\section*{Comments on the excess of mobile defects in a space-charge layer}

A solid fills the half-space $x>0$ and ends at an interface at $x=0$. It contains two mobile defects with charges $+ze$ and $-ze$, where $z$ is a positive integer and $e>0$ is the elementary charge. The potential $\varphi(x)$ tends to zero deep in the solid, and $\varphi_0=\varphi(0^+)\neq 0$. One of the two defects is drawn to the interface. Its excess per area is
\begin{equation}\label{eq:result}
\Gamma_a=\int_0^\infty\left[c_a(x)-c_0\right]dx
=2\lambda c_0\left[\exp\left(\frac{ze|\varphi_0|}{2kT}\right)-1\right],
\qquad
\lambda=\sqrt{\frac{\varepsilon kT}{2z^2e^2c_0}} .
\end{equation}
Here $c_a$ is the number density of the accumulated defect, $c_0$ its value in the bulk, and $\varepsilon$ the absolute permittivity. The premises are thermal equilibrium at temperature $T$, dilute defects without interaction other than through the mean potential, uniform $\varepsilon$, no other charge in $x>0$, and dependence on $x$ alone. Each comment below takes up one piece of Eq.~\eqref{eq:result}.

\subsection*{Comment on $c_0$: why one bulk density serves both defects}

\textbf{Problem 1.} Find the densities $c_+(x)$ and $c_-(x)$ in terms of the potential, and show that their bulk values are equal.

\textbf{Solution.} In equilibrium the electrochemical potential of each mobile defect is uniform. For dilute defects it reads
\begin{equation}\label{eq:mu}
\tilde\mu_\pm=\mu_\pm^\circ+kT\ln\frac{c_\pm}{c^\circ}\pm ze\varphi ,
\end{equation}
with a fixed reference density $c^\circ$. Equating the value at $x$ to the value in the bulk, where $\varphi=0$, gives
\begin{equation}\label{eq:boltz0}
c_\pm(x)=c_{\pm,\infty}\,e^{\mp\psi(x)},\qquad \psi=\frac{ze\varphi}{kT}.
\end{equation}
The two bulk values are tied together by Poisson's equation, $\varepsilon\varphi''=-ze(c_+-c_-)$. Deep in the solid its right side tends to the constant $-ze(c_{+,\infty}-c_{-,\infty})$. If this constant were not zero, $\varphi$ would grow like $x^2$, against the premise $\varphi\to0$. Hence $c_{+,\infty}=c_{-,\infty}=c_0$, and
\begin{equation}\label{eq:boltz}
c_\pm=c_0e^{\mp\psi},\qquad c_+c_-=c_0^2 .
\end{equation}
A negative $\varphi_0$ therefore accumulates the positive defect, and a positive $\varphi_0$ the negative one. In both cases the other defect is depleted.

\subsection*{Comment on $\lambda$: where its factor 2 comes from}

\textbf{Problem 2.} Derive the equation for $\psi$ and identify the length in it. Show what this length means when $|\psi|\ll1$.

\textbf{Solution.} Equation~\eqref{eq:boltz} gives the charge density
\begin{equation}\label{eq:rho}
\rho=ze(c_+-c_-)=-2zec_0\sinh\psi .
\end{equation}
Poisson's equation, multiplied by $ze/(\varepsilon kT)$, becomes
\begin{equation}\label{eq:pb}
\psi''=\frac{2z^2e^2c_0}{\varepsilon kT}\sinh\psi=\frac{\sinh\psi}{\lambda^2}.
\end{equation}
The 2 under the root in $\lambda$ counts the two defects: to first order in $\psi$, the gain of one and the loss of the other contribute equally to $\rho$. For $|\psi|\ll1$, $\sinh\psi$ may be replaced by $\psi$, and the solution that vanishes in the bulk is proportional to $e^{-x/\lambda}$. In this limit $\lambda$ is the decay length of the potential.

\subsection*{Comment on $|\varphi_0|$: the constant and the sign of the first integral}

\textbf{Problem 3.} Integrate Eq.~\eqref{eq:pb} once. Justify the constant of integration, and show that $\varphi$ keeps its sign and that its magnitude falls steadily from the interface to the bulk.

\textbf{Solution.} Multiplication by $2\psi'$ turns both sides into derivatives, so that
\begin{equation}\label{eq:firstC}
(\psi')^2=\frac{2\cosh\psi}{\lambda^2}+C .
\end{equation}
As $\psi\to0$, the right side tends to a limit $m^2=2/\lambda^2+C$. If $m$ were positive, $|\psi'|$ would exceed $m/2$ at all large $x$. The derivative, being continuous, would then keep one sign there, and $\psi$ would grow without bound. So $m=0$ and $C=-2/\lambda^2$. The vanishing of the field in the bulk is thus a consequence of $\varphi\to0$ and needs no separate premise. With $\cosh\psi-1=2\sinh^2(\psi/2)$,
\begin{equation}\label{eq:square}
(\psi')^2=\frac{4}{\lambda^2}\sinh^2\frac{\psi}{2}.
\end{equation}

Suppose $\psi$ were zero at some finite $x$. By Eq.~\eqref{eq:square}, $\psi'$ would be zero there too. The right side of Eq.~\eqref{eq:pb} is a smooth function of $\psi$, so the uniqueness theorem for initial-value problems would force $\psi=0$ everywhere, against $\varphi_0\neq0$. Hence $\psi$ keeps the sign of $\varphi_0$, and
\begin{equation}\label{eq:udef}
u(x)=|\psi(x)|=\frac{ze|\varphi(x)|}{kT}>0
\end{equation}
is smooth. Its derivative has no zero and so keeps one sign. Since $u$ tends to zero from above, that sign is negative:
\begin{equation}\label{eq:first}
u'=-\frac{2}{\lambda}\sinh\frac u2 .
\end{equation}
In terms of $u$ the accumulated and the depleted defect have the densities $c_a=c_0e^{u}$ and $c_d=c_0e^{-u}$, whatever the sign of $\varphi_0$. This is why the magnitude $|\varphi_0|$ enters Eq.~\eqref{eq:result}.

\subsection*{Comment on the upper limit $\infty$: why the integral converges}

\textbf{Problem 4.} Solve Eq.~\eqref{eq:first} for the profile with $u(0)=u_0$, and show that the integral in Eq.~\eqref{eq:result} is finite.

\textbf{Solution.} Separation of the variables gives
\begin{equation}\label{eq:sep}
\frac{du}{2\sinh(u/2)}=-\frac{dx}{\lambda}.
\end{equation}
The left side is the differential of $\ln\tanh(u/4)$, because
\begin{equation}\label{eq:lntanh}
\frac{d}{du}\ln\tanh\frac u4=\frac{1}{4\sinh(u/4)\cosh(u/4)}=\frac{1}{2\sinh(u/2)} .
\end{equation}
Integration from the interface to $x$ yields
\begin{equation}\label{eq:profile}
\tau(x)=\tanh\frac{u(x)}{4}=\tanh\frac{u_0}{4}\;e^{-x/\lambda}.
\end{equation}
From $\tanh(u/4)=(e^{u/2}-1)/(e^{u/2}+1)$ it follows that $e^{u/2}=(1+\tau)/(1-\tau)$, and hence
\begin{equation}\label{eq:ca}
c_a-c_0=c_0\left[\left(\frac{1+\tau}{1-\tau}\right)^2-1\right]=\frac{4c_0\tau}{(1-\tau)^2}.
\end{equation}
At the interface $\tau<1$, so the excess density is finite. Far from it $\tau$ is small, and the excess density falls as $4c_0\tau$, that is, as $e^{-x/\lambda}$. The integral converges. The quantity $\tau$, unlike $u$, is strictly exponential at every depth.

\subsection*{Comment on the half in the exponent and on the $-1$}

\textbf{Problem 5.} Evaluate $\Gamma_a$ without using the profile. Explain why the exponent holds half of $u_0$ although the density at the interface holds all of it.

\textbf{Solution.} Since $u$ falls steadily, it can replace $x$ as the variable of integration. Equation~\eqref{eq:first} gives $dx=-\lambda\,du/[2\sinh(u/2)]$. The range $0<x<\infty$ maps to $u_0>u>0$, and the minus sign reverses the limits:
\begin{equation}\label{eq:int}
\Gamma_a=\lambda c_0\int_0^{u_0}\frac{e^{u}-1}{2\sinh(u/2)}\,du .
\end{equation}
The denominator vanishes at $u=0$, but so does the numerator. The identity $e^u-1=2e^{u/2}\sinh(u/2)$ removes the quotient:
\begin{equation}\label{eq:gamma}
\Gamma_a=\lambda c_0\int_0^{u_0}e^{u/2}\,du=2\lambda c_0\left(e^{u_0/2}-1\right).
\end{equation}
With $u_0=ze|\varphi_0|/kT$ this is Eq.~\eqref{eq:result}. The $-1$ comes from the lower limit, the bulk, and makes the excess vanish with $u_0$.

The half reflects a layer that becomes thinner as it becomes denser. Define its effective width as the excess per area divided by the excess density at the interface:
\begin{equation}\label{eq:width}
w_a=\frac{\Gamma_a}{c_0(e^{u_0}-1)}=\frac{2\lambda}{e^{u_0/2}+1}.
\end{equation}
This width tends to $\lambda$ for small $u_0$ and falls as $2\lambda e^{-u_0/2}$ for large $u_0$. The density rises as $e^{u_0}$, and the product rises as $e^{u_0/2}$.

\subsection*{Comment on the word ``excess'': it is not the charge divided by $ze$}

\textbf{Problem 6.} Find the excess $\Gamma_d$ of the depleted defect and the charge per area of the layer. Check the charge by Gauss's law. What part of it belongs to the accumulated defect?

\textbf{Solution.} The substitution of Problem 5 applies with $e^{-u}-1=-2e^{-u/2}\sinh(u/2)$:
\begin{equation}\label{eq:gd}
\Gamma_d=-\lambda c_0\int_0^{u_0}e^{-u/2}\,du=-2\lambda c_0\left(1-e^{-u_0/2}\right).
\end{equation}
A loss of one defect and a gain of the other add charge of the same sign. The magnitude of the charge per area is
\begin{equation}\label{eq:q}
|Q|=ze(\Gamma_a-\Gamma_d)=4ze\lambda c_0\sinh\frac{u_0}{2}.
\end{equation}
Gauss's law gives $|Q|=\varepsilon|\varphi'(0^+)|$, since the field vanishes in the bulk. By Eq.~\eqref{eq:first},
\begin{equation}\label{eq:gauss}
\varepsilon|\varphi'(0^+)|=\frac{\varepsilon kT}{ze}\,\frac2\lambda\sinh\frac{u_0}{2}
=4ze\lambda c_0\sinh\frac{u_0}{2},
\end{equation}
where the last step uses $\varepsilon kT=2z^2e^2c_0\lambda^2$. The two results agree.

The ratio of gain to loss is $\Gamma_a/|\Gamma_d|=e^{u_0/2}$. The accumulated defect therefore supplies the fraction $1/(1+e^{-u_0/2})$ of the charge: one half as $u_0\to0$, and a fraction approaching one for large $u_0$. Dividing $|Q|$ by $ze$ overstates $\Gamma_a$ by the relative amount $e^{-u_0/2}$.

\subsection*{Comment on the place of the excess}

\textbf{Problem 7.} At what depth $x_h$ has half of $\Gamma_a$ been collected, counting from the interface?

\textbf{Solution.} The part of the excess that lies beyond a depth $x$ follows from Eq.~\eqref{eq:gamma} with $u(x)$ as the upper limit. It is $2\lambda c_0(e^{u(x)/2}-1)$. Write $B=e^{u_0/2}$. Half of the excess remains beyond $x_h$ if
\begin{equation}\label{eq:half}
e^{u(x_h)/2}-1=\frac{B-1}{2},\qquad\text{so}\qquad e^{u(x_h)/2}=\frac{B+1}{2}.
\end{equation}
The corresponding values of $\tau=(e^{u/2}-1)/(e^{u/2}+1)$ are
\begin{equation}\label{eq:tauh}
\tau(0)=\frac{B-1}{B+1},\qquad \tau(x_h)=\frac{B-1}{B+3}.
\end{equation}
Since $\tau$ decays as $e^{-x/\lambda}$,
\begin{equation}\label{eq:xh}
x_h=\lambda\ln\frac{\tau(0)}{\tau(x_h)}=\lambda\ln\frac{B+3}{B+1}.
\end{equation}
For small $u_0$ this is $\lambda\ln2$. It decreases as $u_0$ grows.

\subsection*{Application: silver defects at a $\beta$-AgI interface}

\textbf{Problem 8.} Treat $\beta$-AgI at 350 K as a model solid of $\mathrm{Ag^+}$ and $\mathrm{I^-}$ ions whose mobile defects are silver interstitials and silver vacancies. Relative to the perfect lattice they carry $+e$ and $-e$, so $z=1$. The assumed parameters are a relative permittivity of 7, a bulk density of 10¹⁷ $\mathrm{cm^{-3}}$ for each defect, and a negative interface potential of magnitude 0.1 V. Find the excess of interstitials, the loss of vacancies, the charge, and the depth of the layer. What magnitude of the potential would double the interstitial excess at the same temperature and bulk density?

\textbf{Solution.} The potential at the interface is negative, so the interstitials accumulate. The two quantities that enter Eq.~\eqref{eq:result} are
\begin{equation}\label{eq:inputs}
\lambda=\sqrt{\frac{\varepsilon kT}{2e^2c_0}},\qquad u_0=\frac{e|\varphi_0|}{kT}.
\end{equation}
They amount to $\lambda=$ 7.64 nm and $u_0=$ 3.32. The interstitial density at the interface, $c_0e^{u_0}$, is 2.75 × 10¹⁸ $\mathrm{cm^{-3}}$.

Equation~\eqref{eq:gamma} gives an interstitial excess of 6.49 × 10¹¹ $\mathrm{cm^{-2}}$. By Eq.~\eqref{eq:gd} the layer lacks 1.24 × 10¹¹ vacancies per $\mathrm{cm^2}$. Both changes make the layer positive, with a charge of 0.00124 $\mathrm{C\,m^{-2}}$. Dividing this charge by $e$ would overstate the interstitial excess by 19.1 percent.

The vacancy loss levels off as $|\varphi_0|$ grows, while the interstitial excess keeps rising. The figure shows both, together with $|Q|/e$, against $|\varphi_0|$ at 350 K, with the relative permittivity held at 7 and the bulk density at 10¹⁷ $\mathrm{cm^{-3}}$. At small $|\varphi_0|$ gain and loss nearly coincide and $|Q|/e$ is about twice either one; at large $|\varphi_0|$ it approaches the interstitial excess alone.

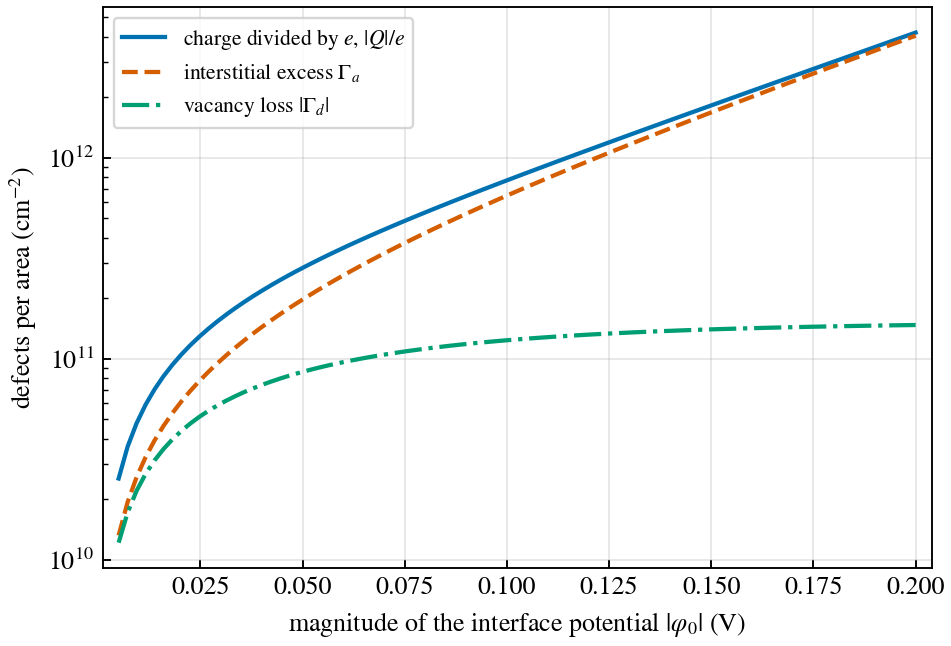

The effective width from Eq.~\eqref{eq:width} is 2.45 nm, and half of the excess lies within 2.12 nm of the interface, by Eq.~\eqref{eq:xh}.

To double the excess, the bracket in Eq.~\eqref{eq:result} must double. With $B=e^{u_0/2}$ this requires
\begin{equation}\label{eq:double}
|\varphi_0|_{\mathrm{new}}=\frac{2kT}{e}\ln(2B-1),
\end{equation}
which is 0.136 V. The numbers belong to the model with its assumed parameters. At fixed $T$, $\varepsilon$ and $\varphi_0$, the excess scales as $\lambda c_0\propto\sqrt{c_0}$, so a fourfold bulk density also doubles it.